# The energy shift of a molecule in a cavity

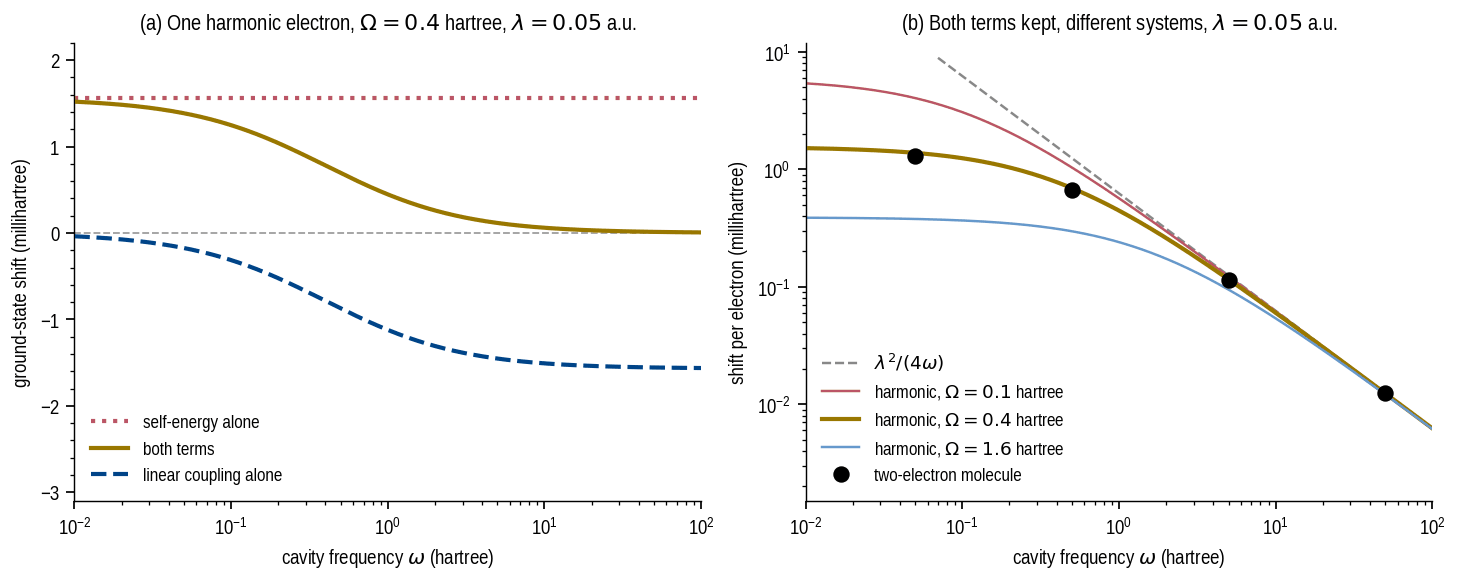

A single cavity mode of frequency $\omega$ raises the ground-state energy of the electrons it couples to. The curves labelled "harmonic" and "both terms" are exact solutions for one electron in a harmonic well of frequency $\Omega$. The black points come from diagonalizing a one-dimensional model molecule with two electrons and fixed nuclei, which represents no real substance. The coupling strength is $\lambda$, and at weak coupling every shift is proportional to $\lambda^2$. All quantities are in atomic units.

## Exercise

1. Use panel (b) to find how the harmonic shift depends on $\Omega$ and $\omega$ when the mode is very slow and when it is very fast. The dotted line in panel (a) marks the slow limit for $\Omega=0.4$ and fixes the prefactor.
2. Two candidate formulas join these limits. In one, the frequencies enter as $\Omega+\omega$; in the other, as $\sqrt{\Omega^2+\omega^2}$. Decide between them with one reading from panel (a).
3. Assign the molecule an effective frequency $\Omega_{\rm eff}$ from one black point. Which point should you use? Test your value on another point.
4. Predict the total shift of the same molecule for $\lambda=0.02$ and $\omega=0.2$ hartree. By what fraction does it fall if $\omega$ is doubled?

## Solution

**1. The limits.** At the right of panel (b), all the curves merge with the grey dashed line, so the fast limit is $\lambda^2/(4\omega)$, whatever the well. At the left, going from the olive to the light blue curve multiplies $\Omega$ by four and divides the shift by nearly four. The slow limit therefore goes as $1/\Omega$. The dotted line stands near 1.56 millihartree, while $\lambda^2/\Omega=0.0025/0.4$ hartree is 6.25 millihartree. The prefactor is again one quarter, giving $\lambda^2/(4\Omega)$.

**2. The join.** The candidates differ most clearly at $\omega=\Omega$. There the sum predicts half the slow limit, and the square root predicts $1/\sqrt2$ of it, or 1.1 millihartree. In panel (a), go to the third small tick to the right of $10^{-1}$ and compare the solid curve's height with that of the dotted line. The reading selects

$$\Delta E\approx\frac{\lambda^2}{4(\Omega+\omega)} .$$

This is the weak-coupling form of the exact solution. It needs $\lambda$ to be small compared with $\Omega+\omega$. For the red curve in panel (b), $\Omega$ is only twice $\lambda$, and the formula is about 5% too high at the left edge.

**3. The molecule.** Solve the law for the effective frequency, with $\Delta E$ now the shift per electron:

$$\Omega_{\rm eff}=\frac{\lambda^2}{4\,\Delta E}-\omega .$$

The leftmost point is the best choice. A 5% reading error there changes $\Omega_{\rm eff}$ by about 0.02 hartree. At $\omega=50$ the same error changes it by about 2.5 hartree, several times the quantity sought. A fast mode reveals how many electrons there are, but almost nothing about how they are bound.

The leftmost point lies at about 1.3 millihartree, so

$$\Omega_{\rm eff}\approx\frac{0.000625}{0.0013}-0.05\approx0.43\ \text{hartree}.$$

For $\omega=0.5$ this predicts $0.000625/0.93$ hartree, or 0.67 millihartree per electron. Find that height on the logarithmic axis and compare it with the second black point. One frequency can stand in for the molecule's many excitations here.

**4. The new case.** Two electrons double the shift per electron:

$$\Delta E_{\rm total}\approx2\times\frac{(0.02)^2}{4(0.43+0.20)}
=\frac{0.0002}{0.63}\approx3.2\times10^{-4}\ \text{hartree},$$

which is about 9 meV. Doubling $\omega$ changes the denominator from 0.63 to 0.83, so the shift falls by only about 24%. It would fall by nearly half only far to the right in panel (b), where $\omega$ dominates the sum. That far end tests the scaling within the model: a real mode at such frequencies would have a wavelength comparable with the molecule, and its field would no longer be uniform across it.